## Survivors of vacancy–interstitial recombination: an inverse problem

A silicon wafer soaked at 1250 °C in a rapid thermal anneal holds both vacancies and self-interstitials. On cooling they annihilate in pairs, and the species in excess survives. We infer the equilibrium concentrations and formation enthalpies of both species from readings of the vacancy concentration, and follow the errors of the readings through to the results.

### Premises

Let $C_V$ and $C_I$ be the numbers of vacancies and interstitials per unit volume in the wafer interior. Temperatures in formulas are absolute, and $T_1$ is the soak temperature named above. The model has four premises.

1. The defects are dilute, and their equilibrium concentrations follow Arrhenius laws with constant formation enthalpies $E_V$ and $E_I$:

$$
C_V^{\rm eq}=V_1e^{-E_Vb},\qquad C_I^{\rm eq}=I_1e^{-E_Ib},\qquad b(T)=\frac{1}{k_BT}-\frac{1}{k_BT_1}. \tag{1}
$$

2. During a soak, exchange with the surfaces brings both species to their equilibrium concentrations throughout the wafer.
3. During cooling the interior has no sinks or sources of single defects. It exchanges none with the surfaces, and no dislocations, clusters or impurities take any up. Pairs recombine and are generated according to mass action.
4. The pair reaction keeps up with the cooling, so that it is in equilibrium at the temperature of each reading. This is called local equilibrium.

The variable $b$ is zero at $T_1$ and grows on cooling. The four unknown parameters are $V_1$, $I_1$, $E_V$ and $E_I$.

### The forward problem

Each recombination removes one defect of each kind, and each generation event adds one of each. With a recombination coefficient $K>0$,

$$
\frac{dC_V}{dt}=\frac{dC_I}{dt}=-K\,(C_IC_V-P). \tag{2}
$$

The net rate must vanish in full equilibrium, which fixes the generation term:

$$
P=C_I^{\rm eq}C_V^{\rm eq}=P_1e^{-Eb},\qquad P_1=V_1I_1,\qquad E=E_V+E_I. \tag{3}
$$

By Eq. (2) the difference $\Delta=C_V-C_I$ is constant, whatever the course of the temperature. By premise 2 it equals $C_V^{\rm eq}-C_I^{\rm eq}$ at the soak temperature. Local equilibrium adds the condition $C_IC_V=P$, or

$$
C_V\,(C_V-\Delta)=P. \tag{4}
$$

The two roots of this quadratic have the product $-P$, so one is positive and one negative. The positive root gives

$$
C_V=\frac{\Delta}{2}+\sqrt{\frac{\Delta^2}{4}+P},\qquad C_I=-\frac{\Delta}{2}+\sqrt{\frac{\Delta^2}{4}+P}. \tag{5}
$$

This state is stable: linearising Eq. (2) at fixed $\Delta$ and $T$ shows that a small deviation decays at the rate $K(C_V+C_I)=K\sqrt{\Delta^2+4P}$.

Cooling lowers $P$. For $P\ll\Delta^2$, expansion of the square root gives $|\Delta|+P/|\Delta|$ for the majority species and $P/|\Delta|$ for the minority species. As $P\to0$, the survivors are therefore vacancies at concentration $\Delta$ if $\Delta>0$, and interstitials at concentration $-\Delta$ if $\Delta<0$.

### The data

The readings $c_j$ below are made up for this exercise and rounded as data are. They stand for the vacancy concentration at the mid-plane of the wafer in two anneals, so the parameters inferred from them belong to the model and are not measured properties of silicon. Run A is soaked at $T_1$ and read at four temperatures, starting at the end of the soak. Run B is soaked at the lower temperature $T_2$ and read once, after cooling to $T_4$.

| Reading $j$ | Run | Soak (°C) | Read at (°C) | $c_j$ (cm$^{-3}$) |
|---|---|---|---|---|
| 1 | A | 1250 | $T_1$: 1250 | 3.23 × 10¹³ |
| 2 | A | 1250 | $T_2$: 1200 | 1.45 × 10¹³ |
| 3 | A | 1250 | $T_3$: 1150 | 9.25 × 10¹² |
| 4 | A | 1250 | $T_4$: 900 | 8.04 × 10¹² |
| 5 | B | 1200 | $T_4$: 900 | 3.30 × 10¹² |

The readings have independent errors, each with a relative standard uncertainty $s$ of 2 %. The temperatures are taken as free of error unless stated otherwise. We write $b_j=b(T_j)$ and $P_j=P(T_j)$.

The problem is to find the four parameters and their uncertainties from readings 1, 2, 4 and 5, to test the model against reading 3, and to find the temperature at which the second reading determines $E$ best.

### Inverting run A

We treat the two cold readings as the limit $P\to0$ of Eq. (5) and check this step once $P_4$ is known. The conserved differences of runs A and B are then $\Delta=c_4$ and $\Delta'=c_5$, both positive.

Reading 1 is taken in full equilibrium, so

$$
V_1=c_1,\qquad I_1=c_1-c_4. \tag{6}
$$

The interstitial concentration at the soak thus follows from the number of vacancies lost on cooling. We find $V_1=$ 3.23 × 10¹³ cm$^{-3}$ and $I_1=$ 2.43 × 10¹³ cm$^{-3}$. Of the vacancies present at the end of the soak, 25 % survive.

Equation (4) turns each hot reading into a value of the product, and Eq. (3) turns two such values into an enthalpy:

$$
P_j=c_j\,(c_j-c_4)\quad(j=1,2),\qquad E=\frac{1}{b_2}\ln\frac{P_1}{P_2}. \tag{7}
$$

The values are $P_1=$ 7.84 × 10²⁶ cm$^{-6}$, $P_2=$ 9.37 × 10²⁵ cm$^{-6}$ and $b_2=$ 0.259 eV$^{-1}$, which give $E=$ 8.21 eV.

With these parameters, the ratio $C_I/C_V=P_4/c_j^2$ at the cold readings is 9.4 × 10⁻⁸ in run A and 5.6 × 10⁻⁷ in run B. This ratio is the relative amount by which a cold reading exceeds the conserved difference. Both values are below a thousandth of $s$, so the use of the limit $P\to0$ is consistent with the result.

### Separating the two enthalpies

The cooling curve of run A depends on the parameters through $\Delta$, $P_1$ and $E$. Raising $E_V$ and lowering $E_I$ by the same amount changes none of these, so further readings along that curve cannot determine the difference $D=E_I-E_V$. Run B determines it, because its conserved difference is set at another temperature.

Write the equilibrium concentrations as $C_V^{\rm eq}=\sqrt P\,e^{u}$ and $C_I^{\rm eq}=\sqrt P\,e^{-u}$. Their difference is $2\sqrt P\sinh u$, and Eq. (1) gives

$$
u=\frac12\ln\frac{C_V^{\rm eq}}{C_I^{\rm eq}}=u_1+\frac{Db}{2},\qquad u_1=\frac12\ln\frac{V_1}{I_1}.
$$

Since $P$ is a function of temperature, the value $P_2$ found during the cooling of run A also holds during the soak of run B. Hence $c_5=2\sqrt{P_2}\sinh u_2$, and

$$
u_2=\operatorname{arsinh}\frac{c_5}{2\sqrt{P_2}},\qquad D=\frac{2(u_2-u_1)}{b_2},\qquad E_V=\frac{E-D}{2},\qquad E_I=\frac{E+D}{2}. \tag{8}
$$

The data give $u_1=$ 0.143 and $u_2=$ 0.170. It follows that $D=$ 0.21 eV, $E_V=$ 4.00 eV and $E_I=$ 4.21 eV.

The Arrhenius slope of the survivors themselves is a different quantity. The surviving concentration is $C_V^{\rm eq}(1-e^{-2u})$, evaluated at the soak, so

$$
\frac{1}{b_2}\ln\frac{\Delta}{\Delta'}=E_V-\frac{1}{b_2}\ln\frac{1-e^{-2u_2}}{1-e^{-2u_1}}.
$$

This slope is 3.44 eV. It lies below both formation enthalpies, because a larger fraction of the vacancies survives after the cooler soak.

### How the errors carry through

Let $\varepsilon_j=\delta c_j/c_j$ be the relative error of reading $j$. All errors are propagated to first order. Logarithmic differentiation of Eq. (4), with $C_V/C_I=1+r$, gives

$$
\delta\ln P=(2+r)\,\delta\ln C_V-r\,\delta\ln\Delta,\qquad r=\frac{\Delta}{C_I}. \tag{9}
$$

The ratio $r$ controls the amplification of errors. It grows on cooling, as $C_I$ becomes a small difference between two readings. Here $r_1=c_4/(c_1-c_4)=$ 0.331 and $r_2=c_4/(c_2-c_4)=$ 1.24.

From Eq. (6),

$$
\delta\ln V_1=\varepsilon_1,\qquad \delta\ln I_1=(1+r_1)\,\varepsilon_1-r_1\varepsilon_4. \tag{10}
$$

Independent errors add in quadrature. The relative uncertainty is therefore 2 % for $V_1$ and $s\sqrt{(1+r_1)^2+r_1^2}=$ 2.7 % for $I_1$.

Applying Eq. (9) to both products in Eq. (7) gives

$$
b_2\,\delta E=(2+r_1)\,\varepsilon_1-(2+r_2)\,\varepsilon_2+(r_2-r_1)\,\varepsilon_4. \tag{11}
$$

The cold reading enters both products, so its two contributions have to be combined before squaring.

For $D$ we need the errors of $u_1$ and $u_2$. Equation (10) gives $2\,\delta u_1=r_1(\varepsilon_4-\varepsilon_1)$. Differentiating $c_5=2\sqrt{P_2}\sinh u_2$ gives $2\,\delta u_2=h\,(2\varepsilon_5-\delta\ln P_2)$, where $h=\tanh u_2=$ 0.168. With Eq. (9) for $\delta\ln P_2$,

$$
b_2\,\delta D=r_1\varepsilon_1-h(2+r_2)\,\varepsilon_2+(hr_2-r_1)\,\varepsilon_4+2h\,\varepsilon_5. \tag{12}
$$

Each enthalpy $X$ thus has an error of the form $b_2\,\delta X=\sum_jw_j\varepsilon_j$ and a standard uncertainty

$$
\sigma_X=\frac{s}{b_2}\Big(\sum_jw_j^2\Big)^{1/2}. \tag{13}
$$

The weights of $E_V$ and $E_I$ are half the difference and half the sum of those in Eqs. (11) and (12).

| $X$ | $w_1$ | $w_2$ | $w_4$ | $w_5$ | Value (eV) | $\sigma_X$ (eV) |
|---|---|---|---|---|---|---|
| $E$ | 2.33 | -3.24 | 0.91 | 0 | 8.21 | 0.32 |
| $D$ | 0.33 | -0.55 | -0.12 | 0.34 | 0.21 | 0.06 |
| $E_V$ | 1.00 | -1.35 | 0.52 | -0.17 | 4.00 | 0.14 |
| $E_I$ | 1.33 | -1.89 | 0.40 | 0.17 | 4.21 | 0.18 |

The difference $D$ has a smaller uncertainty than either enthalpy. Every term of Eq. (12) carries a factor $r_1$ or $h$, and these factors vanish as the two equilibrium concentrations approach each other. The errors of $E_V$ and $E_I$ are accordingly correlated. By Eq. (8) their covariance is $(\sigma_E^2-\sigma_D^2)/4$, and their correlation coefficient is

$$
\rho=\frac{\sigma_E^2-\sigma_D^2}{4\,\sigma_{E_V}\sigma_{E_I}},
$$

which equals 0.977. Treating the two enthalpies as independent would assign their difference an uncertainty of 0.23 eV, larger than $D$ itself. With the correlation included, $D$ lies 3.6 standard uncertainties above zero.

Two systematic errors follow from the same formulas. A calibration factor common to all readings multiplies $V_1$ and $I_1$ by that factor. It cancels in $P_1/P_2$, $u_1$ and $u_2$ and leaves the enthalpies unchanged, so the weights in each row sum to zero. An error in temperature acts through $b_2$. If the value used for $T_2$ is too high by $\delta T_2$ in both runs, every enthalpy changes by the fraction

$$
\frac{\delta X}{X}=-\frac{\delta b_2}{b_2}=\frac{\delta T_2}{k_BT_2^2\,b_2}.
$$

For an error of 1 K this is 2.1 %.

### Testing the model against reading 3

With $\lambda=b_3/b_2=$ 2.07, Eq. (3) gives $\ln P_3=(1-\lambda)\ln P_1+\lambda\ln P_2$. Equation (5) then predicts $\hat c_3=$ 9.10 × 10¹² cm$^{-3}$, for which $r_3=c_4/(\hat c_3-c_4)=$ 7.59. Solving Eq. (9) for $\delta\ln C_V$ gives the error of this prediction:

$$
\delta\ln\hat c_3=\frac{(1-\lambda)(2+r_1)\,\varepsilon_1+\lambda(2+r_2)\,\varepsilon_2+\left[r_3-(1-\lambda)r_1-\lambda r_2\right]\varepsilon_4}{2+r_3}.
$$

Its standard uncertainty is 1.9 %. Reading 3 did not enter the prediction, so its own uncertainty adds in quadrature, for a total of 2.7 %. The residual $\ln(c_3/\hat c_3)$ is 1.6 %, less than one standard uncertainty. Reading 3 is therefore consistent with a conserved $\Delta$ and a single Arrhenius law for $P$.

### Where to take the second reading

Let the second reading of run A be taken at a variable $b$, with the same relative uncertainty $s$. Equations (11) and (13) give

$$
\sigma_E(b)=\frac{s}{b}\sqrt{(2+r_1)^2+(2+r)^2+(r-r_1)^2}, \tag{14}
$$

where $r=\Delta/C_I$ is evaluated from Eqs. (3) and (5) with the inferred parameters.

As $b\to0$, this expression diverges as $1/b$, because the two temperatures merge. At large $b$, $C_I\to P/\Delta$ and $r$ grows as $(\Delta^2/P_1)\,e^{Eb}$. The expression then diverges again, because the reading merges with the cold one. A minimum lies between these limits, and numerical minimisation places it at 1185 °C, with $\sigma_E=$ 0.29 eV.

The reading at 1200 °C gives 0.32 eV. A reading at 1150 °C in its place would give 0.46 eV, a larger uncertainty although the interval in $b$ is more than twice as long. By that temperature the interstitials have fallen to 4.4 % of their concentration at the soak, and the vacancy concentration exceeds its surviving value $\Delta$ by 13 %.

A shallow minimum near 1185 °C, with reading 2 a little to its hot side, separates two steep rises of $\sigma_E$ when Eq. (14) is plotted against the temperature of the second reading, for the inferred parameters and $s=$ 2 %. The second curve holds $r$ at its soak value $r_1$ and keeps falling as $1/b$ on cooling. The widening gap between the two is the cost of the growth of $r$ as the interstitials are used up.

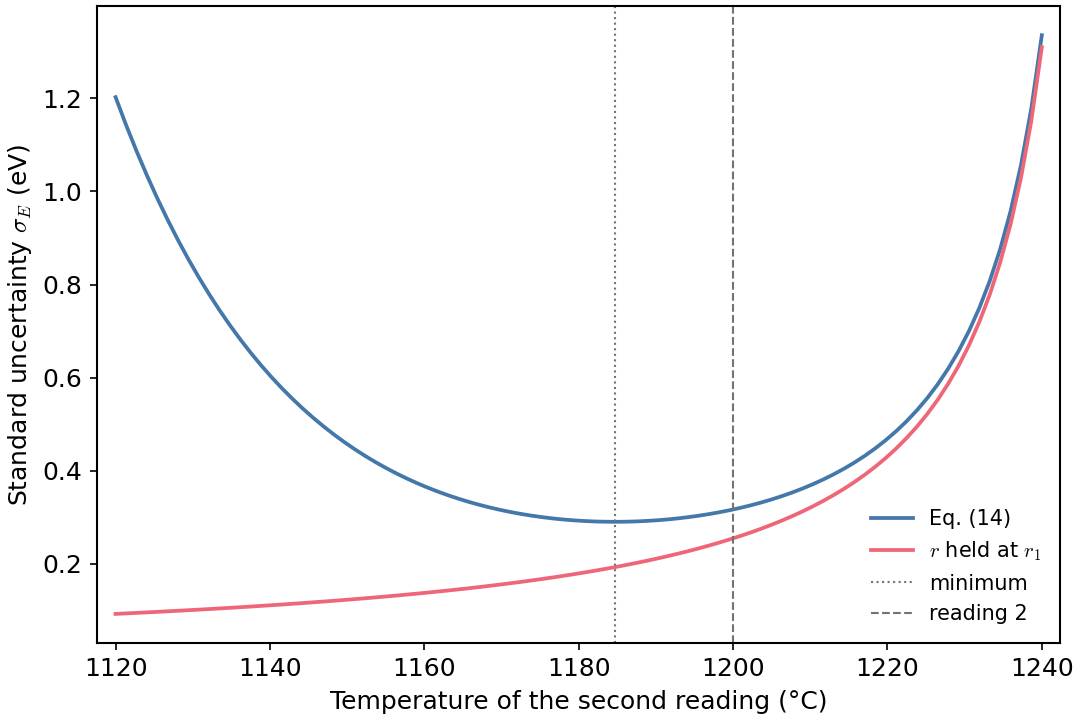

